\section*{Sensing count per page in Gray-coded multilevel cells}

\subsection*{Statement}

A memory cell stores $b$ bits as one of $L=2^b$ ordered threshold levels, and its $b$ bits belong to $b$ different pages. The mapping from levels to $b$-bit words is a Gray mapping: it is one-to-one, and neighbouring levels carry words that differ in exactly one bit. Let $n_j$ be the smallest number of threshold sensings with which page $j$ can be read, whatever the word line contains. Under the premises listed below,
\begin{equation}
\sum_{j=1}^{b} n_j = 2^b-1, \qquad \bar n=\frac{1}{b}\sum_{j=1}^{b} n_j=\frac{2^b-1}{b},
\label{eq:sum}
\end{equation}
and the slowest page obeys
\begin{equation}
\left\lceil \frac{2^b-1}{b}\right\rceil \;\le\; \max_j n_j \;\le\; 2^{b-1}.
\label{eq:bounds}
\end{equation}
The number $n_j$ equals the number of level boundaries at which the bit of page $j$ changes. Among all one-to-one mappings, the Gray mappings are exactly those that minimise the sum of the $n_j$. For $b=5$ both ends of (\ref{eq:bounds}) are attained, each by a mapping given below.

\subsection*{Premises and notation}

\begin{enumerate}
\item \textbf{Levels.} The levels are numbered $l=0,1,\dots,L-1$ in order of rising threshold voltage. Their voltage ranges do not overlap. A read reference $R_k$ lies between levels $k-1$ and $k$, for $k=1,\dots,L-1$. The index $k$ also names the boundary.
\item \textbf{Sensing.} One sensing applies one reference $R_k$ to the whole word line and returns one binary result per cell, without error. For a cell in level $l$ the result is
\begin{equation}
s_k(l)=\left\{\begin{array}{ll}1, & l\ge k,\\ 0, & l<k.\end{array}\right.
\label{eq:sense}
\end{equation}
\item \textbf{Mapping.} Level $l$ carries the word $g(l)=(g_1(l),\dots,g_b(l))$, where $g_j(l)\in\{0,1\}$ is the bit of page $j$. The map $g$ is one-to-one, so all $2^b$ words occur.
\item \textbf{Word line.} The word line holds at least $L$ cells, and each cell may be in any level.
\item \textbf{Page read.} A page read starts without results from earlier reads. It follows a deterministic rule: each reference, the decision to stop and the output are fixed by the results obtained so far. The rule must return the correct page for every content of the word line. Its cost is its largest number of sensings over all contents, and $n_j$ is the smallest cost of any such rule for page $j$.
\end{enumerate}

The symbol $\oplus$ denotes addition modulo 2. The set of boundaries at which page $j$ changes is
\begin{equation}
T_j=\{\,k:\ g_j(k-1)\ne g_j(k)\,\},
\label{eq:T}
\end{equation}
and $|T_j|$ is its number of elements.

\subsection*{Step 1: the boundaries in $T_j$ suffice}

Going from level 0 up to level $l$ crosses the boundaries $1,\dots,l$. The bit of page $j$ is inverted at each crossed boundary that belongs to $T_j$ and is unchanged at the others. By (\ref{eq:sense}), boundary $k$ has been crossed exactly when $s_k(l)=1$. Hence
\begin{equation}
g_j(l)=g_j(0)\oplus\bigoplus_{k\in T_j}s_k(l).
\label{eq:decode}
\end{equation}
The bit $g_j(0)$ is known from the mapping. Sensing once at each reference in $T_j$ and combining the results by (\ref{eq:decode}) therefore returns the page for every content, so
\begin{equation}
n_j\le |T_j|.
\label{eq:upper}
\end{equation}

\subsection*{Step 2: the boundaries in $T_j$ are necessary}

Take a content $X$ in which every level occurs in at least one cell. Premise 4 permits it. Suppose that a correct rule reads page $j$ of $X$ without applying $R_k$, for some $k\in T_j$. Choose a cell $x$ that is in level $k-1$, and let $X'$ be the content that differs from $X$ in having $x$ in level $k$.

For every $m\ne k$ the two levels give the same result:
\begin{equation}
s_m(k-1)=s_m(k)=\left\{\begin{array}{ll}1, & m<k,\\ 0, & m>k.\end{array}\right.
\label{eq:same}
\end{equation}
The first reference is the same for $X$ and $X'$, because no results exist yet. By (\ref{eq:same}) its results agree in all cells, so the rule takes the same second action. By induction the whole sequence of references and results is the same for both contents, and so is the output. The correct bits of cell $x$ are however $g_j(k-1)$ for $X$ and $g_j(k)$ for $X'$, and these differ because $k\in T_j$. The rule is wrong for one of the two contents, which contradicts the supposition.

Every reference in $T_j$ must therefore be applied when $X$ is read. This holds also for rules that choose each reference in the light of earlier results. Together with (\ref{eq:upper}) it gives
\begin{equation}
n_j=|T_j|.
\label{eq:nj}
\end{equation}

\subsection*{Step 3: the sum over pages}

Set $\delta_{jk}=g_j(k-1)\oplus g_j(k)$, which is 1 if $k\in T_j$ and 0 otherwise. Summing $\delta_{jk}$ over $k$ at fixed $j$ gives $n_j$. Summing it over $j$ at fixed $k$ gives the number $d_k$ of bits in which the words of levels $k-1$ and $k$ differ. The two orders of summation yield
\begin{equation}
\sum_{j=1}^{b}n_j=\sum_{j=1}^{b}\sum_{k=1}^{L-1}\delta_{jk}=\sum_{k=1}^{L-1}d_k .
\label{eq:double}
\end{equation}
For a Gray mapping each $d_k$ equals 1, so the right-hand side is $L-1=2^b-1$. Division by $b$ gives the mean in (\ref{eq:sum}). This mean gives each page equal weight, so with the rule of Step 1 it is the mean number of sensings per page read when all pages are read equally often.

For an arbitrary one-to-one mapping, neighbouring words are different and $d_k\ge1$. Equation (\ref{eq:double}) then gives
\begin{equation}
\sum_{j=1}^{b}n_j\ge 2^b-1,
\label{eq:general}
\end{equation}
with equality exactly when every $d_k$ is 1, that is, when the mapping is a Gray mapping.

The same sum has a second meaning. Consider one operation that returns all $b$ pages together. Since $d_k\ge1$, some page changes at each boundary $k$, and the argument of Step 2 applied to that page shows that $R_k$ is needed. All $L-1$ references are thus necessary. They also suffice, because $\sum_k s_k(l)=l$ identifies the level. Reading the $b$ pages one by one costs as many sensings as this joint read exactly when the mapping is a Gray mapping.

\subsection*{Step 4: bounds on the slowest page}

\textbf{Lower bound.} The largest of $b$ numbers is at least their mean, so $\max_j n_j\ge(2^b-1)/b$. The left-hand side is an integer. An integer that is not below a number is not below the ceiling of that number, which gives the lower bound in (\ref{eq:bounds}).

\textbf{Upper bound.} Fix a page $j$ and group the $2^b$ words into pairs whose members differ in bit $j$ alone. There are $2^{b-1}$ such pairs. In a Gray mapping each boundary in $T_j$ separates two levels whose words form one of these pairs. Each word belongs to one level, so a pair determines its two levels and accounts for at most one boundary. Hence $n_j\le2^{b-1}$ for every page.

The number of sensings per page read in a Gray mapping is plotted on a logarithmic scale against the number of bits per cell $b$. The points are the two bounds in (\ref{eq:bounds}) on the slowest page, and the line is the mean $\bar n$, which has a meaning only at integer $b$ and is drawn between them as a guide. The bounds coincide for $b=1$ and $b=2$ and then move apart, up to a factor of 4 at $b=8$, while the lower bound stays within one sensing of the mean.

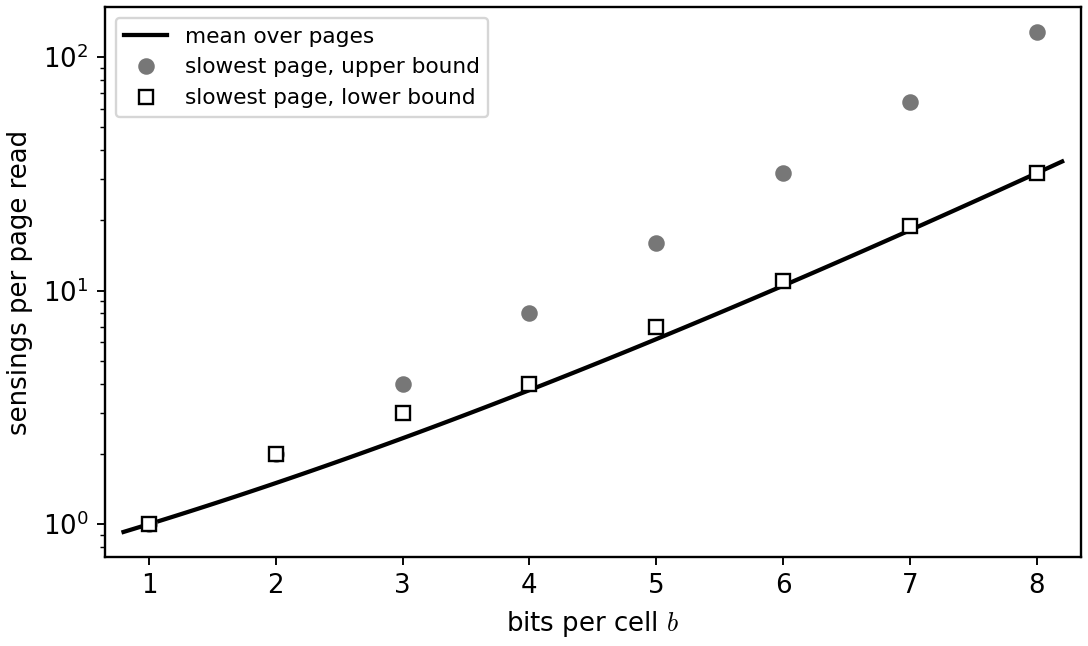

\subsection*{The reflected mapping attains the upper bound}

Let the bit of page $j$ be the parity of an integer:
\begin{equation}
g_j(l)=\left\lfloor \frac{l}{2^{j}}+\frac12\right\rfloor \ \mathrm{mod}\ 2 ,\qquad j=1,\dots,b.
\label{eq:refl}
\end{equation}
To see that this map is one-to-one, write $l=\sum_{i=0}^{b-1}a_i2^i$ with binary digits $a_i$, and set $a_b=0$. The integer part of $l/2^j$ has parity $a_j$, and its fractional part is at least $1/2$ exactly when $a_{j-1}=1$. Therefore $g_j=a_j\oplus a_{j-1}$. Starting from $a_b=0$, the relation $a_{j-1}=g_j\oplus a_j$ recovers all digits in turn, so the word determines the level.

The floor in (\ref{eq:refl}) rises by 1 on entering level $k$ exactly when $k/2^j+1/2$ is an integer, that is, when $k$ is an odd multiple of $2^{j-1}$. Every positive integer is an odd multiple of exactly one power of 2. For $1\le k\le 2^b-1$ this power is one of $2^0,\dots,2^{b-1}$, so exactly one page changes at each boundary and the mapping is a Gray mapping. The odd multiples $(2m-1)2^{j-1}$ below $2^b$ are those with $m=1,\dots,2^{b-j}$, so
\begin{equation}
n_j=2^{b-j},\qquad \sum_{j=1}^{b}2^{b-j}=2^b-1 .
\label{eq:reflcount}
\end{equation}
Page 1 needs $2^{b-1}$ sensings, the upper bound in (\ref{eq:bounds}), while page $b$ needs one.

For comparison, let page $j$ hold the plain binary digit $a_{j-1}$ of the level number. This digit is the parity of $\lfloor l/2^{j-1}\rfloor$ and changes at every multiple of $2^{j-1}$. The count is then $n_j=2^{b-j+1}-1$, and
\begin{equation}
\sum_{j=1}^{b}\left(2^{b-j+1}-1\right)=2\,(2^b-1)-b .
\label{eq:binary}
\end{equation}
This exceeds the Gray value by $2^b-1-b$, which is positive for $b\ge2$, in agreement with (\ref{eq:general}).

\subsection*{A five-page mapping that attains the lower bound}

Name the five pages A, B, C, D, E, and denote a word by the letters of the pages that hold a 1, with $\emptyset$ for the word of zeros. Arrange the words in eight columns and four rows. The column is given by the letters A, B, C in the order
\begin{equation}
\emptyset,\ \mathrm{B},\ \mathrm{AB},\ \mathrm{ABC},\ \mathrm{BC},\ \mathrm{C},\ \mathrm{AC},\ \mathrm{A},
\label{eq:columns}
\end{equation}
and the row by the letters D, E in the cyclic order $\emptyset$, D, DE, E. Neighbouring columns differ in one letter, and so do neighbouring rows, including the last and the first. The seven steps between successive columns change the letters B, A, C, A, B, A, C.

Join the first two columns into one block and the last two into another. Each of the four middle columns is a block by itself, so there are six blocks. The levels follow this path:
\begin{itemize}
\item On the outward leg, each block is traversed through the first three rows. A two-column block is crossed in each of the three rows, with alternating direction, so that the path leaves it in its far column. The row order is $\emptyset$, D, DE in the first block and is reversed from each block to the next. The path then enters the next block in the row it has reached.
\item After six blocks the path stands in the last column and the row $\emptyset$. One change of E leads to the fourth row.
\item On the return leg, the path runs through the fourth row from the last column to the first.
\end{itemize}
The outward leg visits each word of the first three rows once, and the return leg visits each word of the fourth row once. Each step changes one letter. The path is thus a Gray mapping. Written out from level 0 upward, its words are
\begin{equation}
\begin{array}{llllllll}
\emptyset & \mathrm{B} & \mathrm{BD} & \mathrm{D} & \mathrm{DE} & \mathrm{BDE} & \mathrm{ABDE} & \mathrm{ABD}\\
\mathrm{AB} & \mathrm{ABC} & \mathrm{ABCD} & \mathrm{ABCDE} & \mathrm{BCDE} & \mathrm{BCD} & \mathrm{BC} & \mathrm{C}\\
\mathrm{CD} & \mathrm{CDE} & \mathrm{ACDE} & \mathrm{ADE} & \mathrm{AD} & \mathrm{ACD} & \mathrm{AC} & \mathrm{A}\\
\mathrm{AE} & \mathrm{ACE} & \mathrm{CE} & \mathrm{BCE} & \mathrm{ABCE} & \mathrm{ABE} & \mathrm{BE} & \mathrm{E}
\end{array}
\label{eq:words}
\end{equation}
read row by row.

The counts follow from the construction. A column step inside a block is made three times outward and once on return, four times in all. A column step between blocks is made once outward and once on return, twice in all. The steps inside blocks are the first B and the last C. Page B has one step of each kind, and so has page C, which gives $4+2=6$ changes each. Page A has three steps between blocks, which gives $3\times2=6$. Each of the six blocks changes D once and E once, and the passage to the fourth row changes E once more. Therefore
\begin{equation}
n_{\mathrm A}=n_{\mathrm B}=n_{\mathrm C}=n_{\mathrm D}=6,\qquad n_{\mathrm E}=7 .
\label{eq:balanced}
\end{equation}
For $b=5$ the lower bound in (\ref{eq:bounds}) is $\lceil(2^5-1)/5\rceil=7$, and this mapping attains it.

Inverting all bits of a page leaves its set $T_j$ unchanged, by (\ref{eq:T}). The word of level 0 can thus be set to any chosen word, for example to all ones, without altering a single count.

\subsection*{Read time}

Add the premise that each sensing takes the same time $t_{\mathrm s}$ and each page read has a fixed overhead $t_0$. With the rule of Step 1, page $j$ takes
\begin{equation}
t_j=t_0+n_j t_{\mathrm s},
\label{eq:time}
\end{equation}
and by (\ref{eq:sum}) the mean over the pages is
\begin{equation}
\bar t=t_0+\frac{2^b-1}{b}\,t_{\mathrm s}.
\label{eq:meantime}
\end{equation}
The mean is the same for all Gray mappings of $b$ pages. The choice among them can change how the sensings are distributed and, as the two mappings for $b=5$ show, the time of the slowest page.

\subsection*{Numerical illustration: five-bit cells}

For $b=5$ there are 32 levels and 31 read boundaries. Equation (\ref{eq:sum}) gives 31 sensings over the five pages and a mean of
\begin{equation}
\bar n=\frac{31}{5}=6.2
\end{equation}
sensings per page. The slowest page needs at least 7 sensings and at most 16. The mapping (\ref{eq:words}) attains the first value and the reflected mapping (\ref{eq:refl}) the second. The plain binary mapping needs 57 sensings over the five pages.

For the read time, take a model device with an assumed overhead $t_0=20$ $\mu$s and an assumed sensing time $t_{\mathrm s}=8$ $\mu$s. Equations (\ref{eq:time}) and (\ref{eq:meantime}) then give the following times for the two Gray mappings.
\begin{center}
\begin{tabular}{lccc}
Mapping & Sensings, slowest page & Slowest page ($\mu$s) & Mean over pages ($\mu$s)\\
\hline
Mapping (\ref{eq:words}) & 7 & 76.0 & 69.6\\
Reflected & 16 & 148.0 & 69.6
\end{tabular}
\end{center}
In this model the mapping (\ref{eq:words}) shortens the slowest page read by 72.0 $\mu$s relative to the reflected mapping, at the same mean read time.